Limiting current of a recessed nickel pad: a two-sided bound

PROBLEM

A flat insulating mask has one round opening of radius a = 40 µm and depth L = 5 µm, with a flat nickel pad as its floor. A stagnant model bath fills the cavity and the half-space above. Its bulk Ni²⁺ concentration is c = 50 mol/m³, and its assumed diffusion coefficient is D = 7 × 10⁻¹⁰ m²/s. The reaction Ni²⁺ + 2e⁻ → Ni carries all the current, so n = 2. I take steady diffusion without migration or convection, fixed geometry and zero Ni²⁺ concentration at the floor. Bracket the mean limiting current density i over the pad and the total current I, both as magnitudes.

SOLUTION

1. Setting up

Let u = 1 − (local concentration)/c. Then ∇²u = 0, with u = 1 on the floor, u → 0 far away and no normal gradient on the insulators. The ion inflow is Q = Gc, where Green's identity gives G = D∫|∇u|² dV. I define a length b by G = πa²D/(L + b). Hence

i = nFQ/(πa²) = nFDc/(L + b).

2. Uniform concentration at the mouth: lower bound on b

Take any continuous v with v = 1 on the floor, falling as 1/R at large distance R. Since v − u vanishes on the floor, ∫∇u·∇(v − u) dV = 0, so D∫|∇v|² dV ≥ G.

In the cavity I let v fall linearly from 1 to m at the mouth, z = 0. Above it I take

v = (2m/π) arcsin[2a/(ρ₊ + ρ₋)], ρ± = √((r ± a)² + z²).

This is harmonic, equals m on the mouth and is even in z, so no flux crosses the mask top. Far away v ≈ 2ma/(πR), which gives a total flux 4Dam and an energy 4Dam². Thus

G ≤ πa²D(1 − m)²/L + 4Dam².

The minimum, at m = πa/(πa + 4L), is πa²D/(L + πa/4). Therefore b ≥ πa/4.

3. Uniform flux at the mouth: upper bound on b

Take any divergence-free flux J that is tangential to the insulators, falls as 1/R² and delivers Q to the floor. The true flux is J₀ = Dc∇u. Because u = 1 on the floor and J − J₀ delivers nothing net, ∫J₀·(J − J₀) dV = 0. Hence ∫|J|²/D dV ≥ Q²/G.

I choose a uniform flux q = Q/(πa²) in the cavity and through the mouth. Above, the concentration deficit is w = (q/2πD)∫dA′/distance, and the energy is q∫w dA over the mouth.

The double integral P = ∬dA dA′/distance follows by growing the disc. At the rim of a disc of radius s, ∫dA′/distance = ∫2s cos φ dφ = 4s, with φ from −π/2 to π/2. Adding rings and counting each pair twice,

P = 2∫₀ᵃ 4s·2πs ds = 16πa³/3.

The total energy is q²πa²L/D + q²P/(2πD) = Q²[L + 8a/(3π)]/(πa²D). Therefore b ≤ 8a/(3π).

4. Numbers

πa/4 = 31.42 µm and 8a/(3π) = 33.95 µm, so L + b lies between 36.42 µm and 38.95 µm.

nFDc = 2 × 96485.3 C/mol × 7 × 10⁻¹⁰ m²/s × 50 mol/m³ = 0.006754 A/m.

Dividing by the two lengths:

17.34 mA/cm² ≤ i ≤ 18.55 mA/cm².

With πa² = 5027 µm², the total current obeys

871.5 nA ≤ I ≤ 932.3 nA.

For this model bath the upper bound exceeds the lower by 7.0 %. Setting b = 0 would give 135.1 mA/cm², above the upper bound: at this depth the half-space supplies most of the diffusion resistance.

The estimate with b = 0 is compared with the two bounds on i as the depth L varies, with a = 40 µm, c = 50 mol/m³ and D = 7 × 10⁻¹⁰ m²/s held fixed. In shallow cavities the bounds level off while the estimate keeps rising as 1/L; in deep ones the three curves draw together.

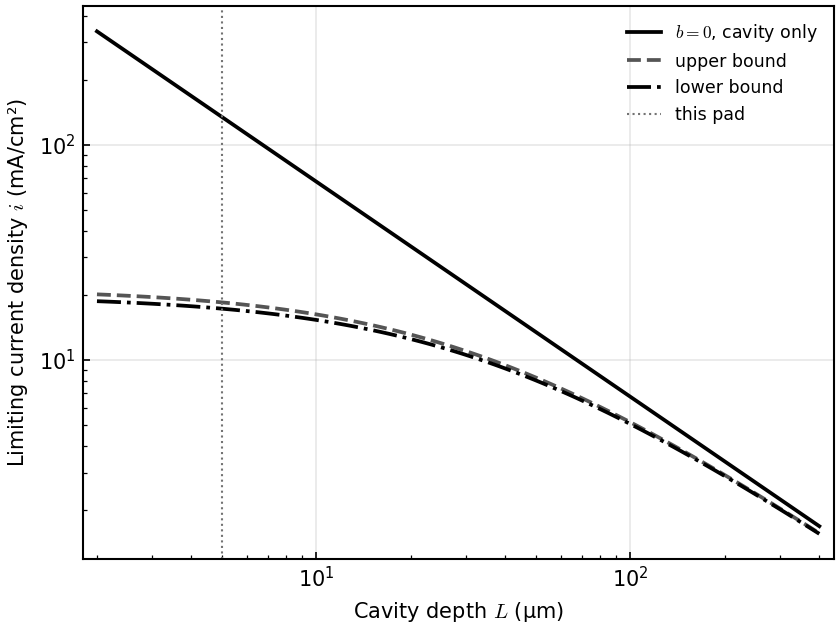

